Dear colleague,

The Enskog transport coefficients of dense hard spheres follow from $2\times2$ matrices, each coupling one conserved quantity to its flux.

**Premises.** Take smooth elastic spheres of diameter $d$ and mass $m$, at number density $n$ and temperature $T$. Following Enskog, assume that colliding spheres have uncorrelated velocities, that their centres lie a distance $d$ apart, and that their collision rate carries the equilibrium contact value $\chi$ of the pair distribution. With $b=2\pi d^3/3$, the virial theorem relates $\chi$ to the pressure $P$:

$$y\equiv bn\chi=\frac{P}{nk_BT}-1.$$

The thermal speed and collision frequency are

$$v=\sqrt{k_BT/m},\qquad \omega=4\sqrt\pi\,n\chi d^2v=\frac{6yv}{\sqrt\pi\,d}.$$

Let $\mathbf c$ be a velocity in units of $v$, and $\boldsymbol\sigma$ the unit vector from sphere 1 to sphere 2. A collision exchanges the components $u$ and $w$ of $\mathbf c_1$ and $\mathbf c_2$ along $\boldsymbol\sigma$, and requires $g=u-w>0$.

Write the distribution as the Maxwellian times $1+e^{iqx}\sum_jA_j(t)\psi_j(\mathbf c)$, with orthonormal $\psi_j$ and small $A_j$. Projecting the linearised kinetic equation at fixed $\chi$ gives $\dot A=-MA$, where

$$M_{jl}=iqv\langle\psi_jc_x\psi_l\rangle-\sqrt\pi\,\omega\,\overline{\left\langle g_+\,\Delta\psi_j\left[\psi_l(\mathbf c_1)+e^{i\kappa\sigma_x}\psi_l(\mathbf c_2)\right]\right\rangle}.$$

Brackets denote Maxwell averages and the bar an average over $\boldsymbol\sigma$. Here $g_+=\max(g,0)$, $\kappa=qd$, and $\Delta\psi_j$ is the collisional change for sphere 1. The first term is free streaming; the phase in the second accounts for the partner's displacement.

**Two functions for shear.** A transverse wave leaves the density, and hence $\chi$, unchanged. Keeping $\psi_0=c_y$ alone would lose streaming, because $\langle c_yc_xc_y\rangle=0$. The smallest model that retains it adds the flux $\psi_1=c_xc_y$.

Put $\mathbf c_1=u\boldsymbol\sigma+\mathbf p$, so that $\langle p_\alpha p_\beta\rangle=\delta_{\alpha\beta}-\sigma_\alpha\sigma_\beta$. Then

$$\Delta\psi_0=-g\sigma_y,\qquad \Delta\psi_1=(w^2-u^2)\sigma_x\sigma_y-g(\sigma_xp_y+\sigma_yp_x).$$

The variables $g$ and $u+w$ are independent Gaussians of variance 2, with $\langle g_+^2\rangle=1$, $\langle g_+^3\rangle=4/\sqrt\pi$ and $\langle g_+^4\rangle=6$. The averages give

$$M_{00}=2\omega\,\overline{\sigma_y^2(1-e^{i\kappa\sigma_x})}=2\omega\left(\tfrac13-F\right),$$

$$M_{01}=M_{10}=iqv+\sqrt\pi\,\omega\,\overline{\sigma_x\sigma_y^2e^{i\kappa\sigma_x}}=i\left(qv-\sqrt\pi\,\omega F'\right),$$

$$M_{11}=\tfrac45\omega+4\omega\,\overline{\sigma_x^2\sigma_y^2(1-e^{i\kappa\sigma_x})}=\omega\left(\tfrac{16}{15}+4F''\right),$$

where primes are derivatives with respect to $\kappa$ and

$$F(\kappa)=\overline{\sigma_y^2e^{i\kappa\sigma_x}}=\frac{\sin\kappa-\kappa\cos\kappa}{\kappa^3}=\frac13-\frac{\kappa^2}{30}+\dots$$

The two decay rates are the eigenvalues

$$\Gamma_\pm=\tfrac12(M_{00}+M_{11})\pm\sqrt{\tfrac14(M_{11}-M_{00})^2-|M_{01}|^2}.$$

As $q\to0$, write $M_{00}\to aq^2$, $M_{01}\to isq$ and $M_{11}\to\nu$. The slow rate becomes

$$\Gamma_-\to\left(a+\frac{s^2}{\nu}\right)q^2.$$

The Navier–Stokes rate is $\eta q^2/mn$, which identifies the shear viscosity $\eta$. The term $a$ is direct transfer across a diameter during collisions; $s^2/\nu$ comes from the flux, which relaxes at rate $\nu$.

**The other pairs.** The same integral yields the self-diffusion coefficient $D$, thermal conductivity $\lambda$ and bulk viscosity $\zeta$. For a tagged sphere the partners stay in equilibrium, so the $\psi_l(\mathbf c_2)$ term is absent. For heat and longitudinal flow I set aside the reversible Euler couplings among density, velocity and temperature, including the density dependence of $\chi$; the remaining $q^2$ terms define the transport coefficients.

| Pair | $\psi_0$ | $\psi_1$ | $a/\omega d^2$ | $s/v$ | $\nu/\omega$ | $a+s^2/\nu$ |
|---|---|---|---|---|---|---|
| Tagged | $1$ | $c_x$ | $0$ | $1$ | $2/3$ | $D$ |
| Shear | $c_y$ | $c_xc_y$ | $1/15$ | $1+2y/5$ | $4/5$ | $\eta/mn$ |
| Heat | $(c^2-3)/\sqrt6$ | $c_x(c^2-5)/\sqrt{10}$ | $1/9$ | $\sqrt{5/3}\,(1+3y/5)$ | $8/15$ | $2\lambda/(3nk_B)$ |
| Longitudinal | $c_x$ | $(3c_x^2-c^2)/\sqrt{12}$ | $1/5$ | $(2/\sqrt3)(1+2y/5)$ | $4/5$ | $(\zeta+4\eta/3)/mn$ |

Subtracting $4/3$ of the shear result from the longitudinal one cancels the flux terms and leaves $\zeta=mn\omega d^2/9$.

**Comparison with the general statement.** Setting $\chi=1$ and dropping the collisional transfer defines the dilute coefficients

$$D_0=\frac{3v}{8\sqrt\pi\,nd^2},\qquad \eta_0=\frac{5mv}{16\sqrt\pi\,d^2},\qquad \lambda_0=\frac{15k_B}{4m}\eta_0.$$

Expanding the squares in the table gives

$$D=\frac{D_0}{\chi},\qquad \frac{\zeta}{\eta_0}=bn\,\frac{16}{5\pi}\,y,$$

$$\frac{\eta}{\eta_0}=bn\left[\frac1y+\frac45+\left(\frac4{25}+\frac{48}{25\pi}\right)y\right],$$

$$\frac{\lambda}{\lambda_0}=bn\left[\frac1y+\frac65+\left(\frac9{25}+\frac{32}{25\pi}\right)y\right].$$

These are Enskog's formulas in first Sonine order. They coincide with the model's at every $y$ because each $\psi_1$ is the lowest Sonine function of its flux. The terms containing $1/\pi$ come from $a$, the rest from $s^2/\nu$. Their range is that of the premises: Enskog collisions, linear response, one flux function and $q\to0$.

**Numbers.** For a model of your liquid sodium, take a mass of 23 amu, a temperature of 370 K and a packing fraction $\phi=\pi nd^3/6$ of 0.46. I assume a diameter of 0.33 nm and the Carnahan–Starling form $\chi=(1-\phi/2)/(1-\phi)^3$. Then $\chi$ is 4.89, $y$ is 9.00, and $\omega$ is 3.38 × 10¹³ s⁻¹. The results belong to this model, in which the spheres are the sole carriers of heat.

| Coefficient | Value | Ratio to dilute coefficient |
|---|---|---|
| $D$ | 5.94 × 10⁻⁹ m²/s | 0.204 |
| $\eta$ | 3.27 × 10⁻⁴ Pa s | 14.4 |
| $\lambda$ | 0.463 W/(m K) | 15.1 |
| $\zeta$ | 3.81 × 10⁻⁴ Pa s | 16.9 (to $\eta_0$) |

Direct transfer, $mna=3\zeta/5$, supplies 70% of the shear viscosity, while pure streaming, the $1/y$ term, supplies 1.4%.

Direct transfer overtakes the flux term $s^2/\nu$ as the packing fraction rises, at the point where $y$ reaches 2.6, while the pure streaming part of the flux term falls as $1/\chi$. The curves show $\eta$ and these contributions in units of $\eta_0$, with the Carnahan–Starling $\chi$; in these units they depend on $\phi$ alone, whatever the mass, diameter and temperature.

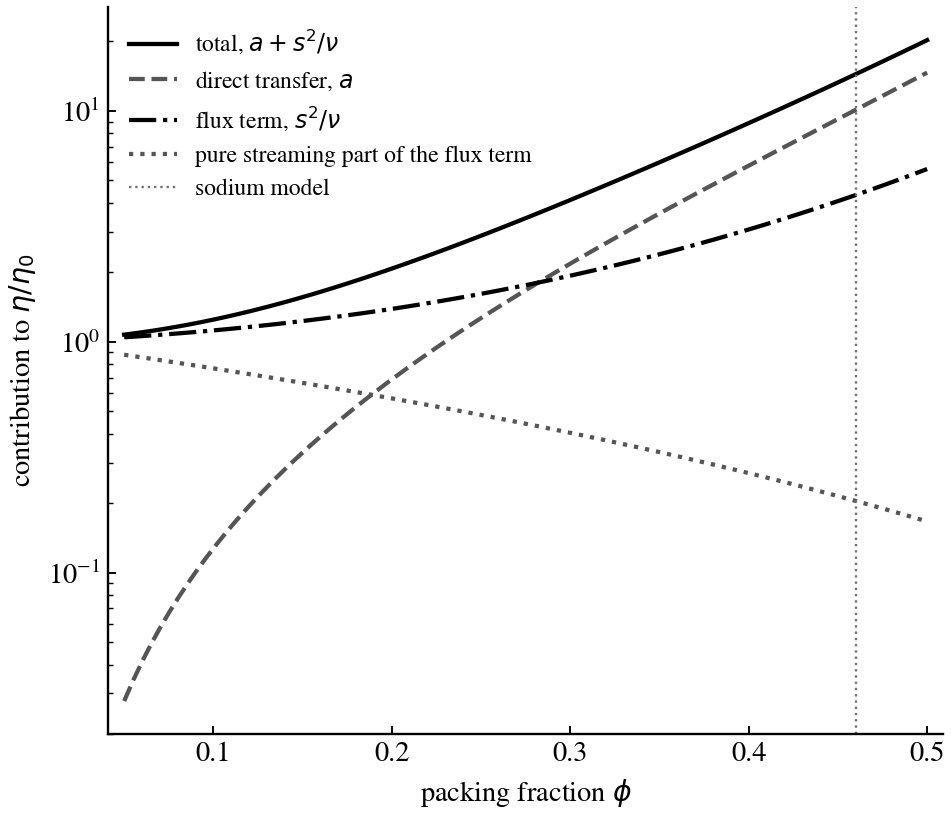

At finite wavelength, the closed-form $\Gamma_-$ divided by $\eta q^2/mn$ is 0.9996, 0.957 and 0.836 for $qd$ equal to 0.1, 1 and 2. If you read a viscosity from the model's slow shear decay at the last of these, a wavelength of 1.04 nm, you would obtain a value 16% below the Enskog coefficient.

With best regards